# Where the binding sits in an Ewald sum

**Claim:** "Once the real-space sum has vanished, the reciprocal-space sum alone gives the binding energy of an ionic crystal."

The test case is a rock salt lattice of point charges $+1$ and $-1$, with nearest neighbours 5.21 bohr apart. The parameter $\eta$ sets how the Coulomb energy is split between the two sums.

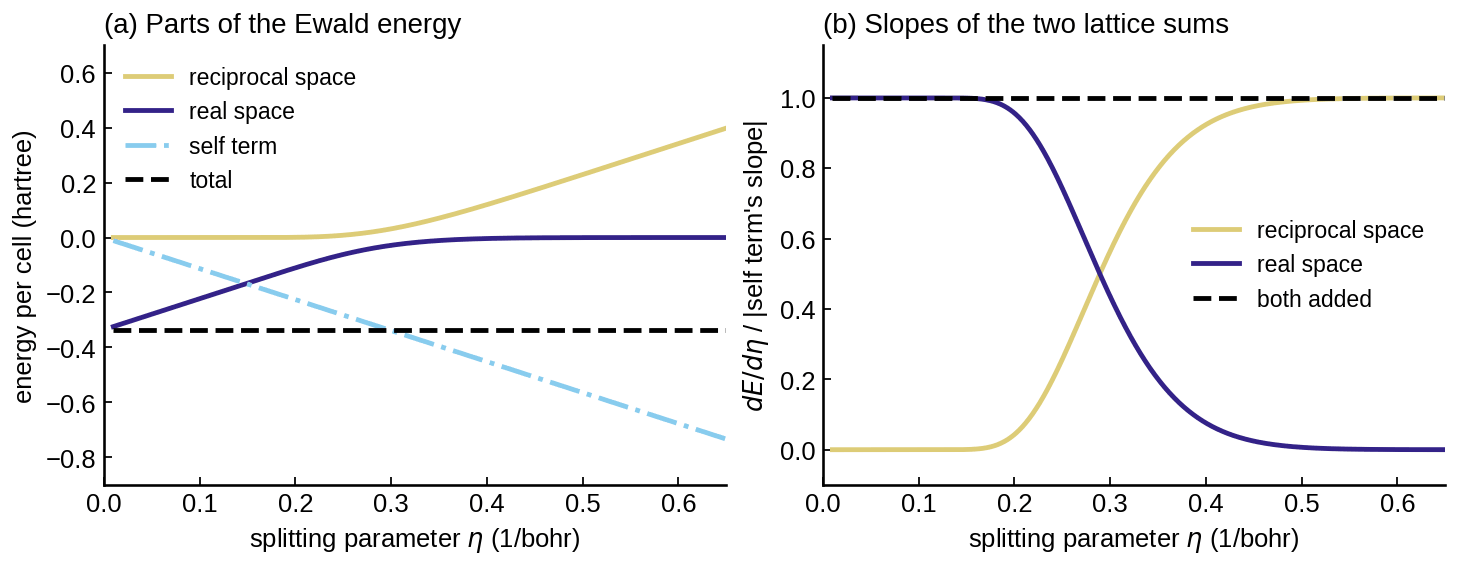

In panel (a), go to $\eta = 0.6$ bohr$^{-1}$. The dark blue curve lies at zero, yet the yellow one has the wrong sign for binding: about $+0.34$ hartree. Add the light blue value at the same $\eta$, and you land on the dashed line.

The yellow curve can't be negative, because it is the field energy of ions smeared into Gaussian clouds. It includes each cloud's repulsion of itself, which grows as $1/\text{width}$, hence in proportion to $\eta$. The self term removes exactly this part.

Panel (b) shows why the remainder is stable. Towards the right edge, the yellow slope settles at the height where it cancels the self term's slope. The clouds there barely overlap, so neighbours already attract like point charges, and further narrowing changes only the self-repulsion. The binding is what remains when one growing energy is subtracted from another.

Run time: the calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
